Separable pseudopotentials by Gauss–Hermite quadrature: counting the projectors

Conventions

We use hartree atomic units: lengths are in bohr, energies in hartree, and 1 hartree = 2 Ry. One atom sits at the origin. The basis holds the plane waves with wave number q ≤ Q, so the cutoff energy is E_cut = Q²/2. The Y_lm are orthonormal spherical harmonics, j_l is the spherical Bessel function, P_l is the Legendre polynomial, and e is the base of natural logarithms.

One channel of a semilocal pseudopotential is an operator V_l. It picks out the part of a wave function with angular momentum l and multiplies that part by a radial function. We take this function to be a Gaussian,

ΔV(r) = A exp(−ar²), with A real and a > 0.

Problem 1. From shells to projectors

Find the matrix element of V_l between plane waves exp(ik·r)/√Ω, where Ω is the normalising volume. Show that it separates if ΔV is replaced by n thin shells, Σ_s W_s δ(r − r_s), with radii r_s and strengths W_s.

Solution. Let k and k′ have lengths q and q′, directions k̂ and k̂′, and an angle θ between them. Insert the expansion

exp(ik·r) = 4π Σ_lm i^l j_l(qr) Y_lm*(k̂) Y_lm(r̂)

and integrate over all space. Orthonormality leaves a single sum over m, which the addition theorem evaluates:

⟨k|V_l|k′⟩ = (16π²/Ω) G(q,q′) Σ_m Y_lm(k̂) Y_lm*(k̂′) = (4π/Ω)(2l+1) P_l(cos θ) G(q,q′),

G(q,q′) = ∫₀^∞ r² j_l(qr) j_l(q′r) ΔV(r) dr. (1)

With shells the integral becomes a sum of products, and the matrix element becomes

Σ_s Σ_m W_s β_sm(k) β_sm*(k′), with β_sm(k) = (4π/√Ω) r_s j_l(qr_s) Y_lm(k̂). (2)

Each β_sm is a projector. There are n(2l+1) of them, so the matrix has at most that rank. Applying it to a vector of D plane-wave coefficients takes one inner product and one vector update per projector. That is 2D multiplications per projector, in place of D² for the full matrix.

Problem 2. The energy and a reference kernel

Define S_l(z) = z j_l(z) and the kernel

K(q,q′) = (2/π) qq′ G(q,q′) = (2/π) ∫₀^∞ S_l(qr) S_l(q′r) ΔV(r) dr.

Express the channel energy U = ⟨ψ|V_l|ψ⟩ through K, and evaluate K. Take ψ normalised in unbounded space, with no Fourier components beyond Q.

Solution. Write the l part of ψ as Σ_m φ_m(r) Y_lm(r̂)/r. The functions √(2/π) S_l(qr) are orthonormal on r > 0, with normalisation δ(q − q′). Hence

φ_m(r) = √(2/π) ∫₀^Q c_m(q) S_l(qr) dq, with Σ_m ∫₀^Q |c_m|² dq ≤ 1.

Substitution gives

U = Σ_m ∫₀^∞ |φ_m|² ΔV dr = Σ_m ∫₀^Q ∫₀^Q c_m*(q) K(q,q′) c_m(q′) dq dq′. (3)

In terms of the ordinary Bessel function, S_l(z) = √(πz/2) J_(l+1/2)(z). Weber's second exponential integral then yields

K(q,q′) = [A√(qq′)/(2a)] exp[−(q² + q′²)/(4a)] I_(l+1/2)(qq′/(2a)), (4)

where I denotes the modified Bessel function.

Problem 3. Choosing the shells

The N-point Gauss–Hermite rule uses the zeros x_s of the Hermite polynomial H_N, which belongs to the weight exp(−x²). For a real f with 2N continuous derivatives and a convergent integral,

∫ exp(−x²) f(x) dx = Σ_s w_s f(x_s) + √π N! f^(2N)(ξ)/[2^N (2N)!]. (5)

The integral covers the whole real line, ξ is some real point, and f^(2N) is the 2N-th derivative. The weights are positive:

w_s = 2^(N−1) N! √π/[N H_(N−1)(x_s)]².

For even N, turn this rule into shells.

Solution. Put x = √a r and f(x) = S_l(qx/√a) S_l(q′x/√a). Both factors have parity (−1)^(l+1), so f is even. The radial integral is therefore half of an integral over the whole line:

K = [A/(π√a)] ∫ exp(−x²) f(x) dx.

The nodes come in pairs ±x_s with equal weights, and the two members of a pair contribute equally. Numbering the positive nodes outward, we obtain the approximation

K_N(q,q′) = (2/π) Σ_s W_s S_l(qr_s) S_l(q′r_s), s = 1, …, N/2,

r_s = x_s/√a, W_s = A w_s/√a. (6)

The N-point rule thus gives N/2 shells, and (2l+1)N/2 projectors of the form (2).

Problem 4. The error of the kernel

Bound |K − K_N| for any l.

Solution. We need the size of f, the size of its derivative, and the ratio of factorials in (5).

First, S_l obeys S″ + pS = 0 with p = 1 − l(l+1)/z², where primes on S and p denote derivatives. While p < 0, S_l is positive and rising. Where p > 0, the quantity S² + S′²/p has the derivative −p′S′²/p² ≤ 0, and it equals S² at each extremum. The first maximum M_l is therefore the largest value of |S_l|, and |f| ≤ M_l² on the real line. We have M₀ = 1 and M₂ = 1.111, the latter at z = 3.87.

Second, f is an entire function that grows no faster than a constant times exp(κ|x|) in the complex plane, with κ = (q + q′)/√a. Bernstein's inequality for such functions, bounded on the real line, gives |f^(2N)| ≤ κ^(2N) M_l².

Third, the logarithm is increasing, so

ln[(2N)!/N!] = ln(N+1) + … + ln(2N) > ∫ ln t dt = N ln(4N/e),

where t runs from N to 2N. Hence N!/(2N)! < (e/(4N))^N.

Inserting these bounds into the remainder of (5) gives

|K − K_N| ≤ [|A| M_l²/√(πa)] [e(q + q′)²/(8aN)]^N. (7)

Problem 5. How many points suffice?

Let U_N be the energy (3) with K_N in place of K. Find an N that keeps |U − U_N| within ε/2 for every ψ of Problem 2, where ε is a chosen tolerance.

Solution. The Cauchy–Schwarz inequality gives (∫₀^Q |c_m| dq)² ≤ Q ∫₀^Q |c_m|² dq. By (3), the energy error is then at most Q times the largest kernel error. The bound (7) is largest at q = q′ = Q, where (q + q′)² = 8E_cut. Therefore

|U − U_N| ≤ C (y/N)^N, with y = e E_cut/a and C = |A| M_l² Q/√(πa). (8)

At N = y the bound equals C. For N > e E_cut/a it falls faster than exponentially, because the derivative of N ln(N/y) is 1 + ln(N/y), which exceeds 1 and keeps growing.

The inequality ln t ≤ t − 1 with t = y/N gives (y/N)^N ≤ exp(y − N). For 0 < ε < C it is thus sufficient to take an even N with

N ≥ e E_cut/a + ln(2C/ε). (9)

At fixed A, a and ε, the constant C grows as √E_cut. With the smallest N allowed by (9), the projector count (2l+1)N/2 grows linearly with the cutoff, at the slope (2l+1)e/(2a), apart from a logarithmic term and rounding.

Problem 6. Dropping the outer shells

Spend the other half of the tolerance on discarding all shells with x_s > X. How many remain?

Solution. By (6), one shell contributes at most (2/π)|W_s|M_l² to the kernel. Multiplying by Q as in Problem 5, we find that the discarded shells change the energy by at most

T = (2C/√π) Σ w_s, summed over x_s > X. (10)

Now apply (5) to exp(x²/2). Its even derivatives are positive, so the remainder is positive and the quadrature sum lies below the integral √(2π). The positive nodes carry half of that sum. Their weights beyond X therefore total less than √(π/2) exp(−X²/2), and T < √2 C exp(−X²/2). The choice

X² = 2 ln(2√2 C/ε)

keeps T below ε/2.

To count the remaining nodes, note that g = H_N(x) exp(−x²/2) obeys g″ + (2N + 1 − x²)g = 0. By Sturm's comparison theorem, its zeros lie more than π/√(2N+1) apart. They are symmetric about the origin, so x_s > (s − 1/2)π/√(2N+1). The number n of shells kept then satisfies

n ≤ X√(2N+1)/π + 1/2. (11)

With the smallest N allowed by (9), this limit grows as √(E_cut ln E_cut). The linear growth of Problem 5 thus belongs to the complete rule. A subset of its shells meets the tolerance ε with a rank that grows more slowly.

Problem 7. A copper d channel at 90 Ry

Model the d channel (l = 2) of a Cu pseudopotential by a Gaussian with an assumed depth A = −10 hartree and an assumed exponent a = 4 bohr⁻². The results belong to this model and are not properties of copper. For a cutoff of 90 Ry and a tolerance ε = 1 meV, find the number of projectors. Check the expansion, then repeat the count at twice and four times the cutoff.

Solution. The cutoff is E_cut = 45 hartree, so Q = 9.49 bohr⁻¹. Equation (8) gives y = 30.6 and C = 33.0 hartree, and ln(2C/ε) = 14.4.

The smallest even N that satisfies (9) is 46. The complete rule has 23 shells, with radii from 0.0814 to 4.38 bohr, and 115 projectors. By (8), its energy error is at most 0.0063 meV.

For the outer shells, X = 5.43, and (11) shows that no more than 17 shells need be kept. Inserting the actual weights into (10) lowers the count. Keeping the inner 11 shells, which reach to 1.75 bohr, gives T = 0.14 meV. One shell fewer gives T = 1.8 meV, which exceeds ε/2.

As a first check, take the kernel at q = q′ = Q. The closed form (4) gives −1.06778 hartree·bohr, and the 11 shells give −1.06778 hartree·bohr.

As a second check, take a normalised state with a single m and c(q) = √(7/Q⁷) q³. The identity d[z⁴j₃(z)]/dz = z⁴j₂(z) gives φ(r) = √(14Q/π) j₃(Qr). Direct integration of (3) yields U = −2.96943 hartree, and the shell sum Σ_s W_s φ(r_s)² yields −2.96943 hartree. The difference lies within the sum of the bounds (8) and (10).

Equations (9) and (11) give the counts at the three cutoffs:

Cutoff (Ry) | e E_cut/a | N | Shells, complete rule | Shells kept, at most
90 | 30.6 | 46 | 23 | 17
180 | 61.2 | 76 | 38 | 22
360 | 122.3 | 138 | 69 | 29

Each shell carries five projectors. At 90 Ry, the 11 inner shells give the model d channel 55 projectors, with an energy error of at most 0.14 meV for every normalised state within the cutoff.

The gap between the two projector counts widens as the cutoff rises: the complete rule climbs almost linearly, to 345 at 360 Ry, while the limit (11) on the shells kept allows at most 145 there. Both curves are for l = 2 with A = −10 hartree, a = 4 bohr⁻² and ε = 1 meV held fixed, and their steps come from rounding to whole shells. The point marks the 55 projectors that suffice at 90 Ry when the actual weights are inserted into (10).

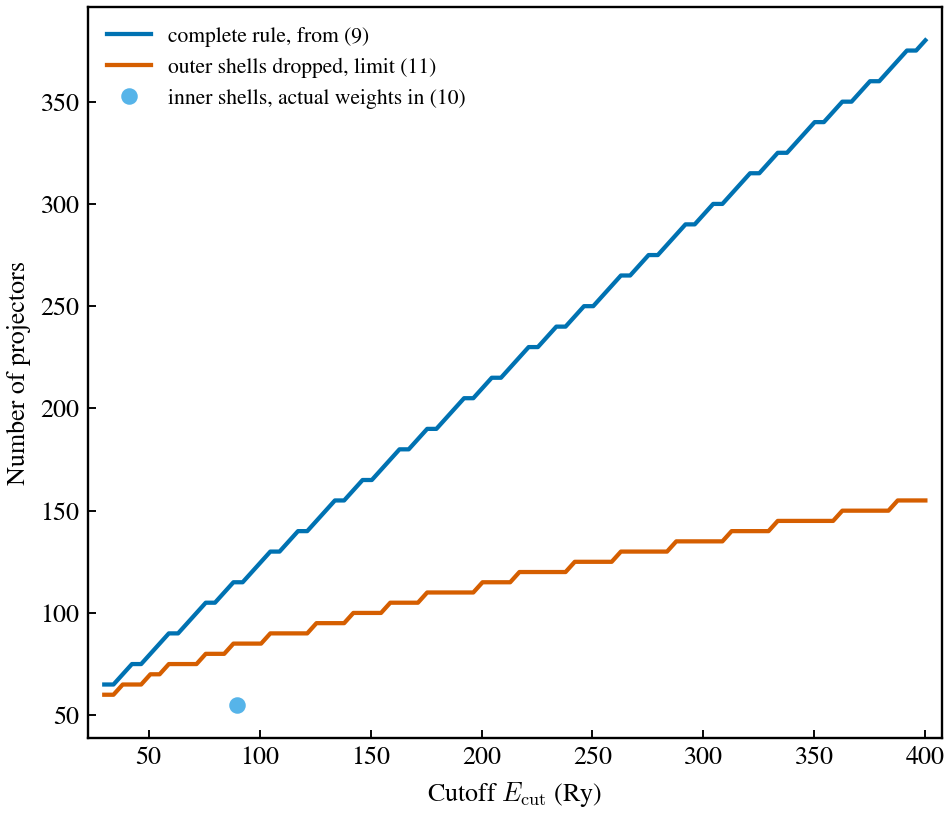

